# One standing wave of the Proca field

## Conventions and model

I use $\hbar=c=1$, Heaviside–Lorentz charges and $g=\mathrm{diag}(1,-1,-1,-1)$, so the mass $M>0$ is an inverse length. With a prescribed classical current $j^\mu$ and $F_{\mu\nu}=\partial_\mu A_\nu-\partial_\nu A_\mu$,

$$\mathcal L=-\tfrac14F_{\mu\nu}F^{\mu\nu}+\tfrac12M^2A_\mu A^\mu-j_\mu A^\mu .$$

This is quadratic in the field, so different wavelengths and directions decouple and I can solve one standing wave by itself. In a periodic box of volume $\Omega$ I pick a wave number $q>0$ along $z$ and the orthonormal functions $u=\sqrt{2/\Omega}\cos qz$ and $v=\sqrt{2/\Omega}\sin qz$. I set

$$A^0=\phi u,\quad A^z=av,\quad A^{x,y}=b_{1,2}u,\quad j^0=\rho u,\quad j^z=Jv,$$

with time-dependent amplitudes. Since $E_z=(q\phi-\dot a)v$, integration over the box gives, with $\omega^2=q^2+M^2$,

$$L=\tfrac12(\dot a-q\phi)^2+\tfrac12M^2(\phi^2-a^2)-\rho\phi+Ja+\tfrac12\sum_{s=1,2}(\dot b_s^2-\omega^2b_s^2).$$

The $b_s$ are two free oscillators of unit mass and frequency $\omega$. What remains to be solved is the pair $(\phi,a)$.

## Constraint and Hamiltonian

The momentum conjugate to $a$ is $p=\dot a-q\phi$. The Lagrangian contains no $\dot\phi$, so the equation for $\phi$ is a constraint:

$$\phi=\phi_0+\frac{\rho}{M^2},\qquad \phi_0\equiv\frac{qp}{M^2}.$$

Eliminating $\phi$ from $p\dot a-L$, I get for this pair

$$H=\frac{p^2}{2}+\frac{(qp+\rho)^2}{2M^2}+\frac{M^2a^2}{2}-Ja=H_0+H_{\rm int},$$

$$H_0=\frac{\omega^2p^2}{2M^2}+\frac{M^2a^2}{2},\qquad H_{\rm int}=\rho\phi_0-Ja+\frac{\rho^2}{2M^2}.\tag{1}$$

The first two terms of $H_{\rm int}$ are $j_\mu A^\mu$ with the free field inserted. I call the third the contact term.

## Three polarisations

$H_0$ is an oscillator of mass $M^2/\omega^2$ and frequency $\omega$. Imposing $[a,p]=i$ and introducing a ladder operator with $[d,d^\dagger]=1$, I have $H_0=\omega(d^\dagger d+\tfrac12)$ and

$$a=\frac{\omega}{M}\,\frac{d+d^\dagger}{\sqrt{2\omega}},\qquad \phi_0=-i\frac qM\,\frac{d-d^\dagger}{\sqrt{2\omega}}.\tag{2}$$

Four amplitudes have thus become three oscillators of equal frequency. The coefficient of $d$ in $(A^0,A^z)$ is proportional to

$$\frac1M(-iq\cos qz,\ \omega\sin qz)=-\frac{i}{2M}\left[(q,\omega)e^{iqz}+(q,-\omega)e^{-iqz}\right].$$

The wave running along $+z$ therefore has polarisation $\epsilon_3=(q,0,0,\omega)/M$. The $b_s$ supply the unit vectors $\epsilon_1,\epsilon_2$ along $x$ and $y$. Using $q^2/M^2=-1+\omega^2/M^2$ for the $00$ entry and $\omega^2/M^2=1+q^2/M^2$ for the $zz$ entry, I find

$$\sum_{\lambda=1}^3\epsilon_\lambda^\mu\epsilon_\lambda^\nu=-g^{\mu\nu}+\frac{k^\mu k^\nu}{M^2},\qquad k=(\omega,0,0,q).\tag{3}$$

## The time-ordered product

Take two free operators $X=(\xi d+\xi^*d^\dagger)/\sqrt{2\omega}$ and $Y=(\eta d+\eta^*d^\dagger)/\sqrt{2\omega}$. Their time-ordered vacuum product is $\xi\eta^*e^{-i\omega t}/2\omega$ for $t>0$ and $\xi^*\eta\,e^{i\omega t}/2\omega$ for $t<0$. Hence

$$G_{XY}=\int dt\,e^{ik_0t}\langle TX(t)Y(0)\rangle=\frac{i}{2\omega}\left[\frac{\xi\eta^*}{k_0-\omega+i0}-\frac{\xi^*\eta}{k_0+\omega-i0}\right].$$

With $\Delta=i/(k_0^2-\omega^2+i0)$, and the index $\phi$ standing for $\phi_0$, the operators (2) give

$$G_{\phi\phi}=\frac{q^2}{M^2}\Delta,\qquad G_{aa}=\frac{\omega^2}{M^2}\Delta,\qquad G_{\phi a}=-G_{a\phi}=-i\frac{qk_0}{M^2}\Delta .$$

Each transverse oscillator gives $\Delta$.

To pass to plane waves I add the independent copy shifted by a quarter wavelength, $(u,v)\to(v,-u)$. The diagonal correlators then carry $(2/\Omega)\cos q(z-z')$, and the mixed one carries

$$u(z)v(z')-v(z)u(z')=-\frac2\Omega\sin q(z-z').$$

Reading off the coefficient of $e^{iq(z-z')}/\Omega$ gives $G^{0z}=iG_{\phi a}$ and $G^{z0}=-iG_{a\phi}$. In the $(0,z)$ block,

$$G=\frac{\Delta}{M^2}\begin{pmatrix}q^2&k_0q\\k_0q&\omega^2\end{pmatrix}.$$

I compare this with the inverse of the quadratic form in the action. For a plane wave that form is $\tfrac12|k_0A^z-qA^0|^2+\tfrac12M^2(|A^0|^2-|A^z|^2)=\tfrac12A^\dagger KA$, with

$$K=\begin{pmatrix}\omega^2&-k_0q\\-k_0q&k_0^2-M^2\end{pmatrix},\qquad D\equiv iK^{-1}=\frac{\Delta}{M^2}\begin{pmatrix}k_0^2-M^2&k_0q\\k_0q&\omega^2\end{pmatrix}.$$

Here I used $\det K=M^2(k_0^2-\omega^2)$ and the same pole prescription. Three entries of $G$ and $D$ agree. The fourth differs by

$$G^{00}-D^{00}=\frac{\omega^2-k_0^2}{M^2}\,\Delta=-\frac{i}{M^2}.$$

Including the transverse entries, with $k=(k_0,0,0,q)$ now off shell,

$$G^{\mu\nu}(k)=\underbrace{\frac{-i\,(g^{\mu\nu}-k^\mu k^\nu/M^2)}{k^2-M^2+i0}}_{D^{\mu\nu}}-\frac{i}{M^2}\delta^\mu_0\delta^\nu_0 .\tag{4}$$

Every pair of wave vectors $\pm\mathbf q$ repeats this construction with its own axis. Equations (3) and (4) keep their form under rotations, so they are the general polarisation sum and time-ordered product of the free Proca field.

## Cancellation of the extra term

Let $W=\rho\phi_0-Ja$, with sources that vanish at early and late times. Since $W$ is linear in the oscillator and the contact term is a number, Wick's theorem sums the Dyson series to

$$\ln\langle0|S|0\rangle=-\frac12\int dt\,dt'\,\langle TW(t)W(t')\rangle-\frac{i}{2M^2}\int dt\,\rho^2 .$$

The last term of (4) contributes $-(i/M^2)\delta(t-t')$ to $\langle T\phi_0(t)\phi_0(t')\rangle$. It therefore adds $+(i/2M^2)\int dt\,\rho^2$ to the logarithm and cancels the contact term.

Summed over orthonormal modes, the contact term is $\int d^3x\,(j^0)^2/2M^2$. Transverse currents couple linearly to the $b_s$ and add no such term. For the whole field I obtain

$$\ln\langle0|S|0\rangle=-\frac12\int d^4x\,d^4y\;j_\mu(x)D^{\mu\nu}(x-y)j_\nu(y).$$

The premises were $M>0$ and a classical source; I did not use current conservation.

## A static charge

For constant $\rho$ and $J=0$, completing the square in (1) shifts $p$ by $-q\rho/\omega^2$. The ground-state energy changes by

$$\Delta E=-\frac{q^2\rho^2}{2M^2\omega^2}+\frac{\rho^2}{2M^2}=\frac{\rho^2}{2\omega^2}.\tag{5}$$

The first term, which I call exchange, equals $-\tfrac i2\rho^2G^{00}$ at $k_0=0$. The sum equals $-\tfrac i2\rho^2D^{00}$ at $k_0=0$, as the cancellation requires.

For numbers I take $q=$ 1 m⁻¹ and three assumed model masses. Energies are in units of the Coulomb value $\rho^2/2q^2$.

| $M$ (m⁻¹) | exchange, $-q^4/M^2\omega^2$ | contact, $q^2/M^2$ | sum, $q^2/\omega^2$ |
|---|---|---|---|
| 0.5 | -3.2000 | 4.0000 | 0.8000 |
| 0.1 | -99.0099 | 100.0000 | 0.9901 |
| 0.02 | -2499.0004 | 2500.0000 | 0.9996 |

Exchange alone is attractive and diverges as $M\to0$, while the sum is repulsive and tends to the Coulomb value. As a check I diagonalise (1) in the lowest 30 oscillator levels, with the first mass and $\rho^2=q^3$. The ground-state shift is 0.8000 in the same units.

The magnitude of the static energy shift and of its two parts, in units of the Coulomb value, is plotted against $M$ at fixed $q=$ 1 m⁻¹. For $M\ll q$ the contact term and the negative exchange term both grow in size as $q^2/M^2$, while their sum levels off at the Coulomb value. For $M\gg q$ exchange dies away as $q^4/M^4$, and the contact term supplies almost the whole shift.

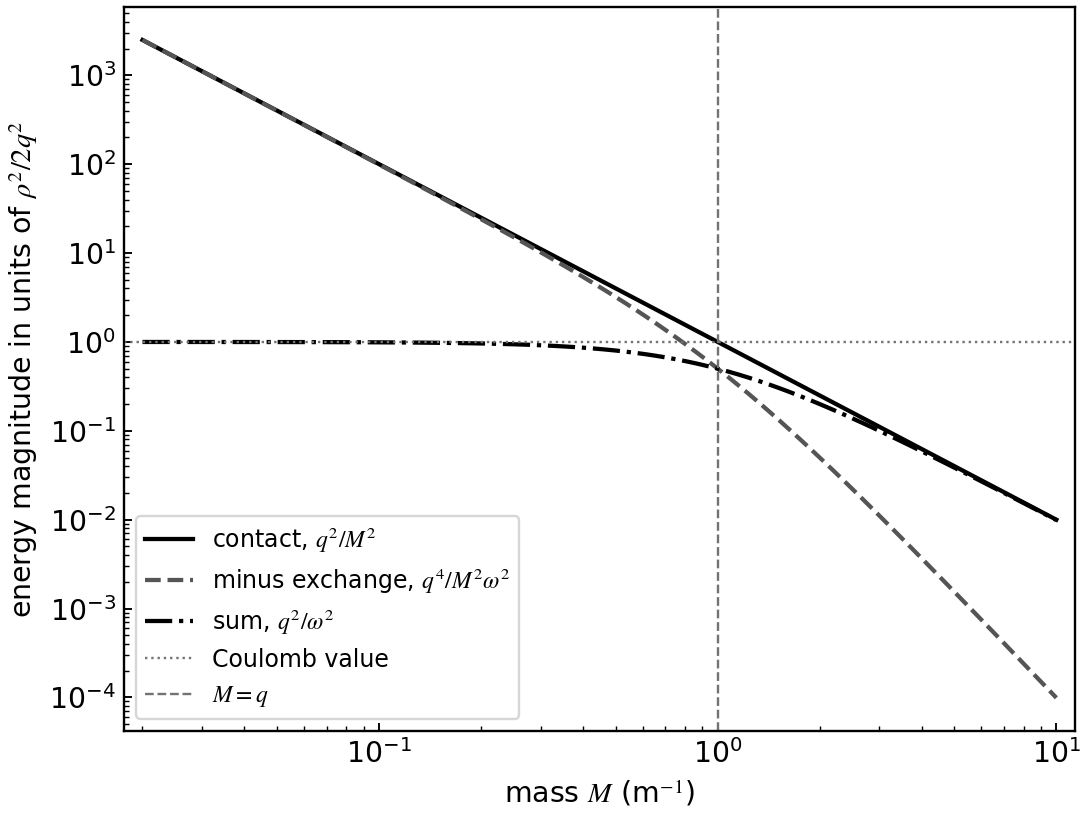

In the shifted ground state the constraint gives $\langle\phi\rangle=(\rho+q\langle p\rangle)/M^2=\rho/\omega^2$. Each mode thus responds with $1/(q^2+M^2)$. Because

$$\int d^3r\,e^{-i\mathbf q\cdot\mathbf r}\,\frac{e^{-Mr}}{4\pi r}=\frac1q\int_0^\infty dr\,e^{-Mr}\sin qr=\frac1{q^2+M^2},$$

a unit point charge in infinite space has the potential $e^{-Mr}/4\pi r$.

## Concentric shells

I take two infinitely thin concentric spherical conductors of radii $R_1<R_2$ in otherwise empty space. The outer one carries charge $Q$. The inner one is isolated and uncharged, so by symmetry its surface density vanishes. Averaging the point potential over the outer shell, with $s$ the distance to a source point, gives for $r\le R_2$

$$\Phi(r)=\frac{Q}{8\pi rR_2}\int_{R_2-r}^{R_2+r}e^{-Ms}\,ds=\frac{Qe^{-MR_2}}{4\pi R_2}\,\frac{\sinh Mr}{Mr}.$$

The fractional potential difference between the shells is

$$f=1-\frac{\Phi(R_1)}{\Phi(R_2)}=1-\frac{R_2\sinh MR_1}{R_1\sinh MR_2}=\frac{M^2(R_2^2-R_1^2)}{6}+O(M^4).\tag{6}$$

It vanishes at $M=0$ and grows with $M$, because $x\coth x$ is increasing for $x>0$. A null reading therefore bounds $M$ from above.

With $R_1=$ 0.5 m and $R_2=$ 1 m, the three model masses give $f=$ 0.0305, 0.00125 and 5.00 × 10⁻⁵. Now I hold the outer shell at 10⁴ V relative to infinity and assume a voltage resolution of 10⁻⁶ V, so the smallest detectable $f$ is 1.00 × 10⁻¹⁰. The leading term of (6) turns a null reading into

$M<$ 2.83 × 10⁻⁵ m⁻¹,

and the full expression at this mass returns $f=$ 1.00 × 10⁻¹⁰. For this model apparatus the bound means a range $1/M$ above 3.54 × 10⁴ m, or a rest energy below 5.58 × 10⁻¹² eV. At that mass the contact term of my standing wave is 1.25 × 10⁹ times its Coulomb energy. Exchange cancels it so nearly that the sum (5) falls short of the Coulomb value by the fraction $M^2/\omega^2=$ 8.00 × 10⁻¹⁰.